# Which ring modes split on a (100) wafer: the elastic-anisotropy selection rule

A perfectly round ring etched in a (100) silicon wafer has a tangential Young's modulus that varies around its circumference with fourfold symmetry. For a modulus

$$E(\theta)=E_0+E_4\cos 4\theta ,\qquad |E_4|<E_0, \tag{1}$$

the in-plane flexural modes with $n\ge 2$ obey the following rule to first order in $E_4/E_0$:

$$\boxed{\;\frac{|\omega_c-\omega_s|}{\omega_2}=\frac{|E_4|}{2E_0}\ \text{ for } n=2,\qquad |\omega_c-\omega_s|=0\ \text{ for } n=3,4,5,\dots\;}\tag{2}$$

Here $\omega_c$ and $\omega_s$ are the frequencies of the two members of a pair, and $\omega_2$ is the $n=2$ frequency for $E_4=0$. The splitting is the full distance between the two frequencies, not the shift of one of them.

## 1. Premises and conventions

1. The ring is free, at rest on average, undamped, and uniform in cross-section and density. Its centreline is a circle of radius $R$. The radial width is $h$, the axial height is $b$, the area is $A=bh$, and the second moment for in-plane bending is $I=bh^3/12$.
2. The ring is thin: energies are kept to leading order in $h/R$ at fixed $n$. Cross-sections stay plane and normal to the centreline.
3. The centreline does not stretch.
4. The tangential stress is the only nonzero stress, so $E(\theta)$ is the Young's modulus along the local tangent.
5. Displacements are small, so the energies are quadratic.

The angle $\theta$ gives the position on the ring, measured from an in-plane cube edge of the crystal, a $\langle100\rangle$ direction. The outward radial displacement is $w(\theta,t)$, and the tangential displacement toward increasing $\theta$ is $v(\theta,t)$. A prime means $\partial/\partial\theta$ and a dot means $\partial/\partial t$.

## 2. Energies of the ring

**Inextensibility.** The tangential strain of the centreline is $(v'+w)/R$. Premise 3 sets it to zero:

$$w=-v'. \tag{3}$$

Since $v$ is periodic, the average of $w$ over the circle vanishes. There is therefore no uniform radial component, $n=0$.

**Bending strain.** Take a fibre at radial offset $z$ from the centreline. If the cross-section turns by $\beta$, the tangential displacement of the fibre is $v+z\beta$. Zero shear at the centreline requires

$$\beta=\frac{v-w'}{R}.$$

The tangential strain of the fibre is

$$e=\frac{(v+z\beta)'+w}{R+z}=\frac{z\beta'}{R+z},$$

where (3) removed $v'+w$. To leading order in $h/R$ the denominator is $R$. Equation (3) also gives $\beta'=(v'-w'')/R=-(w+w'')/R$, so

$$e=-\frac{z\,(w''+w)}{R^2}. \tag{4}$$

**Potential energy.** The energy density is $Ee^2/2$. Integration over the cross-section, with $\int z^2\,dA=I$, and along the arc $R\,d\theta$ gives

$$U=\frac{I}{2R^3}\int_0^{2\pi}E(\theta)\,(w''+w)^2\,d\theta. \tag{5}$$

**Kinetic energy.** The leading term in $h/R$ is the translation of the cross-sections:

$$T=\frac{\rho AR}{2}\int_0^{2\pi}(\dot w^2+\dot v^2)\,d\theta. \tag{6}$$

## 3. Fourier form

Expand the radial displacement as

$$w=\sum_{n\ge1}\left(a_n\cos n\theta+b_n\sin n\theta\right). \tag{7}$$

By (3), the matching tangential displacement is

$$v=\sum_{n\ge1}\left(-\frac{a_n}{n}\sin n\theta+\frac{b_n}{n}\cos n\theta\right).$$

A constant may be added to $v$. It is a rigid rotation, which has no bending energy and is orthogonal to every term above in the kinetic energy, so it is set aside.

**Kinetic energy.** Orthogonality of sines and cosines turns (6) into

$$T=\frac{\pi\rho AR}{2}\sum_{n}\mu_n\left(\dot a_n^2+\dot b_n^2\right),\qquad \mu_n=1+\frac1{n^2}. \tag{8}$$

The two members of each pair have the same modal mass.

**Potential energy.** Each harmonic satisfies

$$(\cos n\theta)''+\cos n\theta=-(n^2-1)\cos n\theta,$$

and likewise for the sine. For $n=1$ the factor vanishes, because $w=\cos\theta$, $v=-\sin\theta$ is a rigid translation. The vibrating pairs therefore start at $n=2$.

The modulus is even in $\theta$, so $\int E\cos m\theta\,\sin n\theta\,d\theta=0$. The cosine and sine coordinates do not couple. Within each family, use

$$\cos m\theta\cos n\theta=\tfrac12[\cos(m-n)\theta+\cos(m+n)\theta],$$
$$\sin m\theta\sin n\theta=\tfrac12[\cos(m-n)\theta-\cos(m+n)\theta].$$

For integer $k$, the integral $\int_0^{2\pi}\cos4\theta\cos k\theta\,d\theta$ equals $\pi$ if $|k|=4$ and zero otherwise. Hence, for $m,n\ge1$,

$$\int_0^{2\pi}E\begin{Bmatrix}\cos m\theta\cos n\theta\\ \sin m\theta\sin n\theta\end{Bmatrix}d\theta
=\pi E_0\left[\delta_{mn}+\frac{x}{2}\left(\delta_{|m-n|,4}\pm\delta_{m+n,4}\right)\right],\qquad x=\frac{E_4}{E_0}. \tag{9}$$

The upper sign belongs to the cosines and the lower sign to the sines.

**Eigenvalue problem.** Rescale the coordinates to $\sqrt{\mu_n}\,a_n$ and $\sqrt{\mu_n}\,b_n$. The kinetic energy then has the same mass for every coordinate, and the squared frequencies are

$$\omega^2=\Omega^2\Lambda,\qquad \Omega^2=\frac{E_0I}{\rho AR^4}, \tag{10}$$

where $\Lambda$ runs over the eigenvalues of the symmetric matrices

$$D^{c,s}_{mn}=\frac{(m^2-1)(n^2-1)}{\sqrt{\mu_m\mu_n}}\left[\delta_{mn}+\frac{x}{2}\left(\delta_{|m-n|,4}\pm\delta_{m+n,4}\right)\right],\qquad m,n\ge2. \tag{11}$$

## 4. The isotropic ring

For $x=0$ both matrices are diagonal, with entries

$$\Lambda_n=\frac{n^2(n^2-1)^2}{n^2+1},\qquad \omega_n=\Omega\sqrt{\Lambda_n}. \tag{12}$$

Each frequency occurs once in the cosine family and once in the sine family, which makes a degenerate pair. Both $n^2/(n^2+1)$ and $(n^2-1)^2$ grow with $n$ for $n\ge2$, so different $n$ have different frequencies. Within one family, each eigenvalue is therefore simple.

## 5. First-order frequencies

The anisotropic part of the bending energy obeys $|U_4|\le(|E_4|/E_0)\,U_0$ for every shape, where $U_0$ is the part with $E_0$. The perturbation is thus bounded relative to the isotropic energy, and a simple eigenvalue has a regular expansion in $x$.

Follow one family and one mode $n$. Normalise its vector so that component $n$ equals 1. For $m\ne n$, row $m$ of the eigenvalue equation reads, to first order,

$$(\Lambda_n-\Lambda_m)\,y_m=D_{mn}.$$

The entry $D_{mn}$ is proportional to $x$, so $y_m$ is of order $x$. Row $n$ gives

$$\Lambda=D_{nn}+\sum_{m\ne n}D_{nm}\,y_m .$$

Each term of the sum is a product of two factors of order $x$. At most two terms occur, $m=n\pm4$. The first-order eigenvalue is therefore the diagonal entry of (11):

$$\Lambda^{c,s}=\Lambda_n\left(1\pm\frac{x}{2}\,\delta_{2n,4}\right)+O(x^2). \tag{13}$$

The Kronecker symbol is the selection rule. The square of a harmonic $n$ contains a constant and the harmonic $2n$. The constant part averages $\cos4\theta$ to zero. The harmonic $2n$ overlaps with $\cos4\theta$ if $2n=4$, that is, for $n=2$.

Taking the square root with $\sqrt{1\pm x/2}=1\pm x/4+O(x^2)$ gives for $n=2$

$$\omega_c=\omega_2\left(1+\frac{E_4}{4E_0}\right),\qquad \omega_s=\omega_2\left(1-\frac{E_4}{4E_0}\right). \tag{14}$$

Their distance is $\omega_2|E_4|/(2E_0)$. For every other $n\ge2$, both first-order shifts vanish. This proves (2).

The sign in (14) also fixes the orientation of the modes. The bending strain of $w=\cos2\theta$ is largest in magnitude at $\theta=0,\pi/2,\pi,3\pi/2$, where the modulus is $E_0+E_4$. A negative $E_4$ makes these places compliant and lowers $\omega_c$.

## 6. Why $n=3$ stays degenerate at every order

The result for $n=3$ can be strengthened with the symmetry $E(\theta+\pi/2)=E(\theta)$, which holds for (1) and for any modulus whose harmonics are multiples of four.

Such a modulus couples harmonics $m$ and $n$ if $m-n$ or $m+n$ is a multiple of four. Either condition makes $m$ and $n$ both even or both odd, so the odd harmonics form a closed set. A quarter turn of the displacement pattern changes an odd cosine into

$$\cos\left(n\theta-\frac{n\pi}{2}\right)=\sin\left(\frac{n\pi}{2}\right)\sin n\theta=\pm\sin n\theta .$$

The quarter turn leaves $U$ and $T$ unchanged. It therefore carries each mode of the odd cosine family into a mode of the odd sine family with the same frequency. All odd pairs, including $n=3$, remain degenerate at every order in the anisotropy.

For even $n$ the quarter turn maps a cosine onto plus or minus itself, so it does not link the two families. This is why the $n=2$ pair is free to split.

The frequency relative to its isotropic value, $\omega/\omega_n$, is plotted against $E_4/E_0$ for the modulus (1), from the matrices (11) with the first five coupled harmonics kept for each mode. The two $n=2$ branches cross at $E_4=0$ and separate on either side. The $n=3$ modes share a single curve, which bends slightly downward: anisotropy shifts this pair at higher order but does not split it.

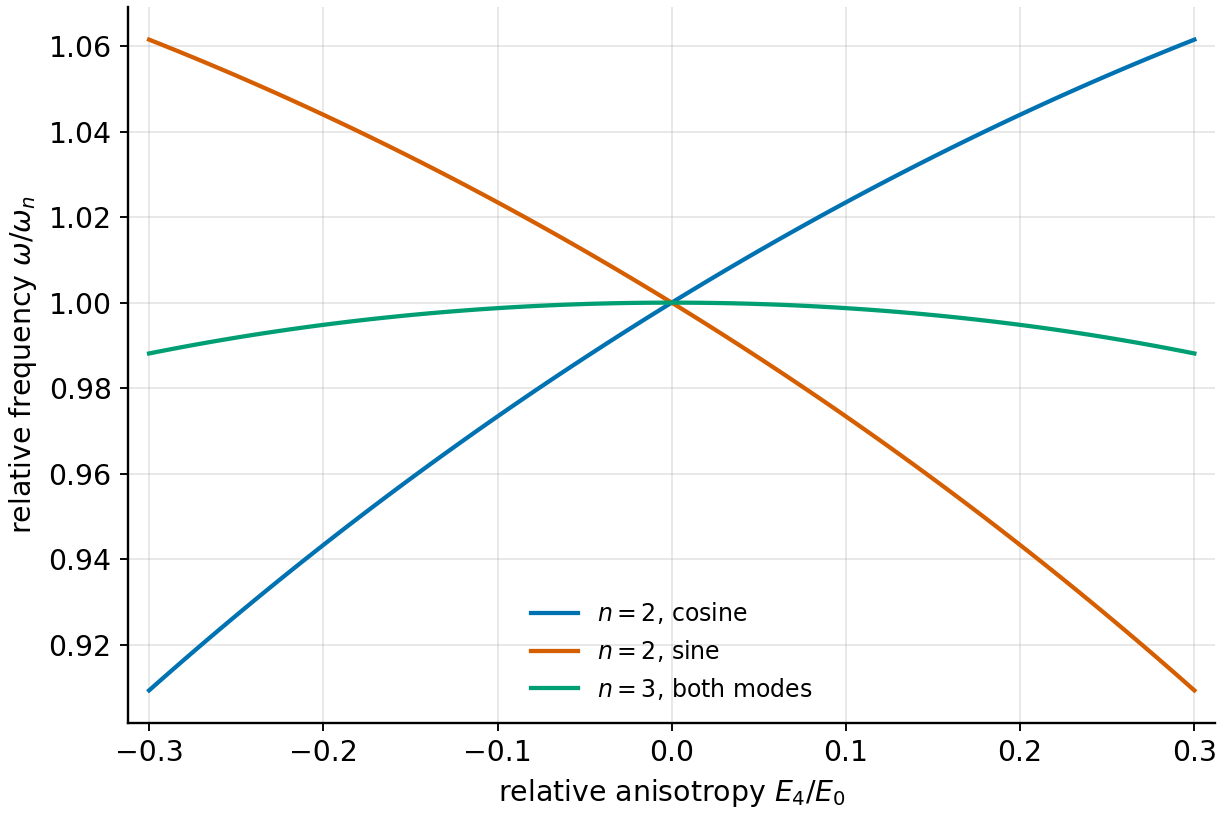

## 7. The modulus of a cubic crystal in the (100) plane

To apply the rule, $E_0$ and $E_4$ must come from the elastic constants. Let the tangent make an angle $\varphi$ with an in-plane cube edge, and write $l=\cos\varphi$, $m=\sin\varphi$. A uniaxial stress $\sigma$ along the tangent has the crystal-axis components $\sigma l^2$, $\sigma m^2$ and the shear stress $\sigma lm$. With compliances $s_{11}$, $s_{12}$, $s_{44}$ (engineering shear strain), equating the energy density to $\sigma^2/(2E)$ gives

$$\frac1E=s_{11}(l^4+m^4)+(2s_{12}+s_{44})\,l^2m^2 .$$

Insert $l^4+m^4=1-2l^2m^2$ and $l^2m^2=(1-\cos4\varphi)/8$. The tangent at position $\theta$ has $\varphi=\theta+\pi/2$, so $\cos4\varphi=\cos4\theta$, and

$$\frac1{E(\theta)}=S_0+S_4\cos4\theta,\qquad S_4=\frac{2s_{11}-2s_{12}-s_{44}}{8},\qquad S_0=s_{11}-S_4. \tag{15}$$

The compliances follow from the stiffnesses by inverting the cubic stress–strain relation:

$$s_{11}=\frac13\left(\frac{2}{C_{11}-C_{12}}+\frac1{C_{11}+2C_{12}}\right),\quad s_{12}=s_{11}-\frac1{C_{11}-C_{12}},\quad s_{44}=\frac1{C_{44}}. \tag{16}$$

**Harmonics of the modulus.** It is $1/E$ that has a single harmonic, so $E$ itself needs a Fourier series. For $0<S_4<S_0$ define

$$r=\frac{S_4}{S_0},\qquad q=\frac{1-\sqrt{1-r^2}}{r},\qquad\text{so that}\qquad r=\frac{2q}{1+q^2},\quad 0<q<1. \tag{17}$$

Then $1+r\cos4\theta=(1+2q\cos4\theta+q^2)/(1+q^2)$. Summing the geometric series in $-q\,e^{\pm4i\theta}$ gives

$$\frac{1-q^2}{1+2q\cos4\theta+q^2}=1+2\sum_{k\ge1}(-q)^k\cos4k\theta .$$

The modulus is therefore

$$E(\theta)=E_0\left[1+2\sum_{k\ge1}(-q)^k\cos4k\theta\right],\qquad E_0=\frac{1}{S_0}\,\frac{1+q^2}{1-q^2},\qquad E_4=-2qE_0. \tag{18}$$

The next harmonic, $\cos8\theta$, has the relative amplitude $2q^2$. It is of second order in $q$, as are its effects on the frequencies. To first order in $q$, form (1) is sufficient, and (2) becomes

$$\frac{|\omega_c-\omega_s|}{\omega_2}=\frac{|E_4|}{2E_0}=q. \tag{19}$$

## 8. Illustration: a silicon ring gyroscope of 1 mm radius

Take a (100) silicon ring with $R=$ 1 mm and $h=$ 0.05 mm. The compiled elastic constants (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The mass density is an assumed parameter of the model, $\rho=$ 2300 kg/m³. It affects the absolute frequencies but cancels from the relative splitting.

**Modulus.** Equations (15)–(18) give:

| Quantity | Value |
|---|---|
| $E$ along $\langle100\rangle$, $1/(S_0+S_4)$ | 130 GPa |
| $E$ along $\langle110\rangle$, $1/(S_0-S_4)$ | 169 GPa |
| $r=S_4/S_0$ | 0.130 |
| $q$ | 0.0654 |
| $E_0$ | 148 GPa |
| $E_4$ | −19.4 GPa |

**Relative splitting.** The rule gives $|E_4|/(2E_0)=$ 6.54 percent for $n=2$. The $n=3$ pair remains degenerate by the symmetry argument of Section 6.

**Absolute frequencies.** With $I/A=h^2/12$ and $\Lambda_2=36/5$, equations (10) and (12) give

$$f_2=\frac{1}{2\pi}\sqrt{\frac{36}{5}\,\frac{E_0h^2}{12\rho R^4}} .$$

The axial height has cancelled. For the model ring, $f_2=$ 49.5 kHz. Because $E_4$ is negative, the $\cos2\theta$ mode, with its radial antinodes on the $\langle100\rangle$ directions, is the lower one:

- $\cos2\theta$ mode: 47.86 kHz
- $\sin2\theta$ mode: 51.10 kHz
- splitting: 3.24 kHz

**Check with all harmonics of the modulus.** Series (18) couples $n=2$ to $6,10,14,\dots$. With $m=4i+2$, $n=4j+2$ and $i,j=0,1,2,\dots$, the bracket in (11) is replaced by

$$(-q)^{|i-j|}\pm(-q)^{i+j+1}.$$

Diagonalising the two matrices for the first eight harmonics gives an $n=2$ splitting of 6.50 percent of $\omega_2$. It differs from the first-order value by 0.59 percent of that value. For this ring, the splitting that must be removed to match the two $n=2$ modes is thus set by the single ratio $|E_4|/(2E_0)$ to within that difference.